# Appendix A. Limits and scaling of SU(1,1) excitation in a trap-frequency jump

## A.1 Discrete series and disentangling

The generators obey $[K_0,K_\pm]=\pm K_\pm$ and $[K_-,K_+]=2K_0$, with $K_0$ Hermitian and $K_-=K_+^\dagger$. The positive discrete series is built on a normalised state $|k,0\rangle$ annihilated by $K_-$, whose $K_0$ eigenvalue $k>0$ is the Bargmann index. Then $K_0|k,n\rangle=(k+n)|k,n\rangle$, and the squared norms $c_n$ of $K_+|k,n\rangle$ satisfy $c_n-c_{n-1}=2(k+n)$ with $c_{-1}=0$. Summing and choosing positive matrix elements gives

$$K_+|k,n\rangle=\sqrt{(n+1)(n+2k)}\,|k,n+1\rangle. \tag{A1}$$

For $z=re^{i\theta}$ and $t=e^{i\theta}\tanh r$, the disentangling theorem reads

$$S(z)\equiv e^{zK_+-z^*K_-}=e^{tK_+}\,(1-|t|^2)^{K_0}\,e^{-t^*K_-}. \tag{A2}$$

To prove it, take the representation

$$K_0=\tfrac12\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad K_+=\begin{pmatrix}0&1\\0&0\end{pmatrix},\quad K_-=\begin{pmatrix}0&0\\-1&0\end{pmatrix}.$$

Both sides then have diagonal entries $\cosh r$ and off-diagonal entries $e^{\pm i\theta}\sinh r$. The differential equations in $r$ for the three coefficients of the ordered product are fixed by the commutators, so the same coefficients hold in the discrete series.

On $|k,0\rangle$ the rightmost factor acts as the identity and the middle one gives $(1-|t|^2)^k$. Expanding the remaining factor with (A1) yields negative binomial populations,

$$P_n=\frac{\Gamma(n+2k)}{n!\,\Gamma(2k)}(1-q)^{2k}q^n,\qquad q=|t|^2. \tag{A3}$$

Their generating function $\sum_nP_nx^n=[(1-q)/(1-qx)]^{2k}$ gives

$$P_0=(\cosh r)^{-4k},\qquad \bar n=2k\sinh^2r,\qquad \operatorname{Var}n=\bar n\cosh^2r. \tag{A4}$$

## A.2 The jump and its scales

A particle of mass $M$ moves in an isotropic harmonic well in $d$ dimensions, whose frequency jumps from $\omega$ to $\omega'$. With the ladder operators $a_j$ of the final well,

$$K_+=\tfrac12\sum_j a_j^{\dagger2},\qquad K_0=\tfrac12\sum_j\left(a_j^\dagger a_j+\tfrac12\right),\qquad H'=2\hbar\omega'K_0,$$

so each step in $n$ adds two phonons. For $d=1$ the even and odd states carry $k=1/4$ and $k=3/4$. For $d=2$ the states of angular momentum $m\hbar$ carry $k=(|m|+1)/2$. The particle starts in an $n=0$ state of the initial well.

The quantities $M,\hbar,\omega,\omega'$ form one independent dimensionless group, $\lambda=\omega'/\omega$. The populations therefore depend on $\lambda$ and $k$. At fixed frequencies the mass drops out of them and sets the length $\ell=\sqrt{\hbar/M\omega}$.

In coordinates $\xi_j$ scaled to the final well, $K_+-K_-=-\sum_j(\xi_j\,\partial/\partial\xi_j+\tfrac12)$, so $S(z)$ with real $z$ stretches a wave function by $e^z$. The initial eigenfunctions are the final ones stretched by $\sqrt\lambda$. Hence $z=\tfrac12\ln\lambda$ and

$$t=\frac{\omega'-\omega}{\omega'+\omega},\qquad P_0=\left(\frac{2\sqrt{\omega\omega'}}{\omega+\omega'}\right)^{4k},\qquad \bar n=\frac{k(\lambda-1)^2}{2\lambda}. \tag{A5}$$

For $k=1/4$ the vacuum survival, defined as the probability of occupying the ground state of the final well, is $2\sqrt{\omega\omega'}/(\omega+\omega')$.

The populations are unchanged by $\lambda\to1/\lambda$ and are thus functions of $\Lambda=\max(\lambda,1/\lambda)=e^{2r}$. The mean energy above the final $n=0$ level,

$$E=2\hbar\omega'\bar n=k\hbar\omega(\lambda-1)^2,$$

lacks this symmetry. It saturates as $k\hbar\omega(1-2\lambda)$ for $\lambda\ll1$ and grows as $k\hbar\omega\lambda^2(1-2/\lambda)$ for $\lambda\gg1$.

## A.3 Small and large jumps

For $r\ll1$, expansion of (A4) gives

$$\ln P_0=-2kr^2\left[1-\frac{r^2}{6}+O(r^4)\right],\qquad \bar n=2kr^2\left[1+\frac{r^2}{3}+O(r^4)\right]. \tag{A6}$$

With $\lambda=1+\epsilon$ and $k$ fixed, the depletion is $1-P_0=\tfrac12k\epsilon^2[1-\epsilon+O(\epsilon^2)]$.

For $\Lambda\gg1$ at fixed $k$, (A5) gives

$$P_0=\left(\frac4\Lambda\right)^{2k}\left[1-\frac{4k}{\Lambda}+O(\Lambda^{-2})\right],\qquad \bar n=\frac{k\Lambda}{2}\left[1-\frac2\Lambda+\frac1{\Lambda^2}\right]. \tag{A7}$$

Stirling's series applied to (A3) at large $n$ yields

$$P_n=\frac{(1-q)^{2k}}{\Gamma(2k)}\,n^{2k-1}e^{-n/n_c}\left[1+\frac{k(2k-1)}{n}+O(n^{-2})\right],$$

where $n_c=-1/\ln q=\Lambda/4-1/(12\Lambda)+O(\Lambda^{-3})$. A large jump with $k=1/4$ thus populates the ladder as $n^{-1/2}$ in the window $1\ll n\ll\Lambda/4$, with an exponential cutoff beyond it.

Two crossovers follow from (A4). The variance is the Poisson value $\bar n$ plus an excess $\bar n\sinh^2r$, and the two are equal at $\Lambda=3+2\sqrt2$ for every $k$. The population $P_0$ falls to one half at

$$\cosh r_{1/2}=2^{1/(4k)},\qquad \Lambda_{1/2}=e^{2r_{1/2}}. \tag{A8}$$

For $k=1/4$ this is $\Lambda_{1/2}=7+4\sqrt3$. The crossovers coincide at $k=1/2$, and for larger $k$ depletion comes first.

## A.4 Large and small Bargmann index

The operator $b=K_-/\sqrt{2k}$ has $[b,b^\dagger]=1+n/k$ on $|k,n\rangle$, so the algebra contracts to that of one boson for $n\ll k$. Inserting $q=\bar n/(2k+\bar n)$ in (A3) and expanding at fixed $n$ and $\bar n$ gives a Poisson law with its leading correction:

$$P_n=\frac{e^{-\bar n}\bar n^n}{n!}\left[1+\frac{(n-\bar n)^2-n}{4k}+O(k^{-2})\right].$$

Inverting (A6) shows that the jump needed for half depletion shrinks as $k^{-1/2}$:

$$r_{1/2}^2=\frac{\ln2}{2k}\left[1+\frac{\ln 2}{12k}+O(k^{-2})\right].$$

For $k\to0$ at fixed $q$ and $n\ge1$, writing the coefficient in (A3) as $(2k/n)\prod_{j=1}^{n-1}(1+2k/j)$ gives a logarithmic series,

$$P_n=\frac{2k\,q^n}{n}\left[1+2k\left(\ln(1-q)+\sum_{j=1}^{n-1}\frac1j\right)+O(k^2)\right].$$

The oscillator has $k\ge d/4$ and does not reach this limit.

## A.5 Finite switching time

Let the frequency vary with time $s$ as

$$\Omega^2=\omega^2+(\omega'^2-\omega^2)\,y,\qquad y=\tfrac12[1+\tanh(s/\tau)],$$

which adds the group $\omega\tau$. The Hamiltonian remains linear in the generators, so the initial and final eigenbases are connected by some $S(z)$ times a phase generated by $K_0$, and (A3) holds with a new $q$. The Heisenberg position obeys $\ddot u+\Omega^2u=0$, and $S^\dagger aS=a\cosh r+a^\dagger e^{i\theta}\sinh r$. Hence $|t|$ is the modulus of the late-time ratio of negative- to positive-frequency amplitudes in the solution that starts as $e^{-i\omega s}$. With $A=\omega\tau/2$ and $B=\omega'\tau/2$, that solution is

$$u=y^{-iA}(1-y)^{iB}\,{}_2F_1\big(i(B-A),\,1+i(B-A);\,1-2iA;\,y\big).$$

Gauss's connection formula at $y=1$, with $|\Gamma(ix)\Gamma(1+ix)|=\pi/|\sinh\pi x|$, gives

$$|t|=\frac{|\sinh\pi(B-A)|}{\sinh\pi(B+A)},\qquad \bar n(\tau)=\frac{2k\sinh^2[\pi(\omega'-\omega)\tau/2]}{\sinh(\pi\omega\tau)\sinh(\pi\omega'\tau)}. \tag{A9}$$

Let $\omega_<$ and $\omega_>$ be the smaller and larger frequency, and define

$$\tau_1=\frac{2}{\pi(\omega+\omega')},\qquad \tau_2=\frac1{2\pi\omega_<}.$$

For $\tau\ll\tau_1$ the sudden result (A5) is recovered:

$$\bar n(\tau)=\bar n(0)\left[1-\frac{\tau^2}{3\tau_1^2}+O(\tau^4/\tau_1^4)\right]. \tag{A10}$$

For slower ramps, (A9) is rearranged as

$$\bar n(\tau)=\frac{2k}{e^{\tau/\tau_2}-1}\cdot\frac{(1-e^{-\pi|\omega'-\omega|\tau})^2}{1-e^{-2\pi\omega_>\tau}}.$$

When $\pi|\omega'-\omega|\tau\gg1$, the second fraction tends to one, with leading correction $-2e^{-\pi|\omega'-\omega|\tau}$. The first then gives

$$\bar n\simeq2k\left(\frac{\tau_2}{\tau}-\frac12\right),\qquad \tau\ll\tau_2, \tag{A11}$$

$$\bar n\simeq2k\,e^{-\tau/\tau_2}\left(1+e^{-\tau/\tau_2}\right),\qquad \tau\gg\tau_2. \tag{A12}$$

Since $\tau_2/\tau_1=(\Lambda+1)/4$, the $1/\tau$ regime opens between the sudden and adiabatic regimes when $\Lambda\gg1$.

## A.6 Numbers for a model Ca⁺ trap

The axial motion of a Ca⁺ ion of mass 40 amu is modelled by a one-dimensional harmonic well with an assumed initial frequency $\omega/2\pi$ of 1 MHz, so that $\ell$ is 15.9 nm. The ion starts in the ground state ($k=1/4$), and the frequency is lowered suddenly.

| $\omega'/2\pi$ (MHz) | $r$ | $P_0$, (A5) | $P_0$, (A6) | $P_0$, (A7) | Phonons, $2\bar n$ |
|---|---|---|---|---|---|
| 0.9 | 0.0527 | 0.9986 | 0.9986 | 0.1897 | 0.00278 |
| 0.5 | 0.347 | 0.9428 | 0.9428 | 0.7071 | 0.125 |
| 0.1 | 1.15 | 0.5750 | 0.5967 | 0.5692 | 2.02 |
| 0.01 | 2.30 | 0.1980 | 0.7346 | 0.1980 | 24.5 |

The small-jump form is the closer one in the first two rows, and the large-jump form in the last two. Half depletion requires a frequency ratio of 13.9, or a final frequency of 71.8 kHz. In a planar isotropic well, the $n=0$ state with $m$ equal to 20 is half depleted at a ratio of 1.44.

For the last row, $E/h$ is 245 kHz, against the saturation value of 250 kHz. Its crossover times $\tau_1$ and $\tau_2$ are 100 ns and 2530 ns, and three ramps sample the three regimes:

| $\tau$ (ns) | Regime | $2\bar n$, (A9) | $2\bar n$, limiting form |
|---|---|---|---|
| 20 | sudden, (A10) | 24.18 | 24.18 |
| 500 | intermediate, (A11) | 4.582 | 4.566 |
| 10000 | adiabatic, (A12) | 0.01968 | 0.01967 |

Each limiting form agrees with (A9) to within one per cent at its switching time.

How slowly must the frequency be lowered to leave the ion unexcited? The plot shows the phonon number $2\bar n$ from (A9) against $\tau$ for $k=1/4$ and a ramp from 1 MHz to 0.01 MHz, together with the sudden value, the leading term of (A11) and the adiabatic form (A12). The excitation stays near the sudden value of 24.5 phonons for $\tau\ll\tau_1$, falls roughly as $1/\tau$ between $\tau_1$ and $\tau_2$, and is suppressed exponentially only beyond $\tau_2$, which is set by the lower frequency alone.

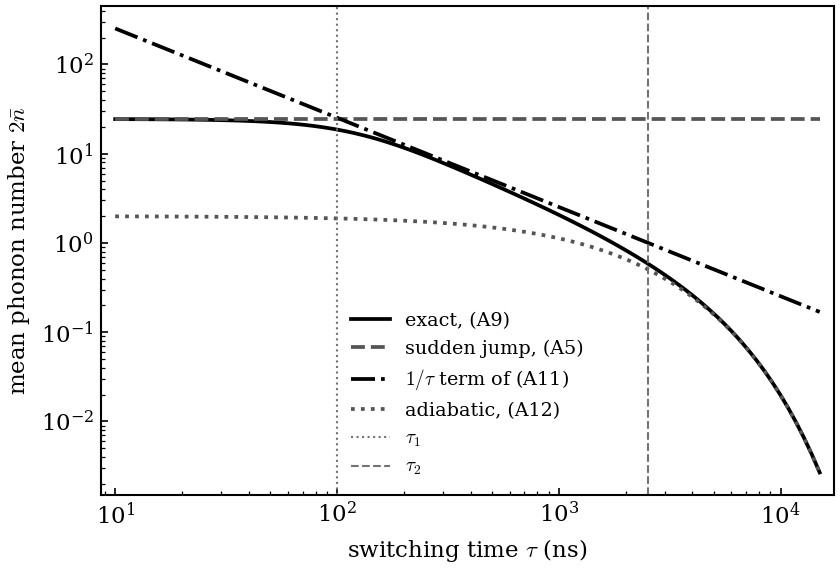

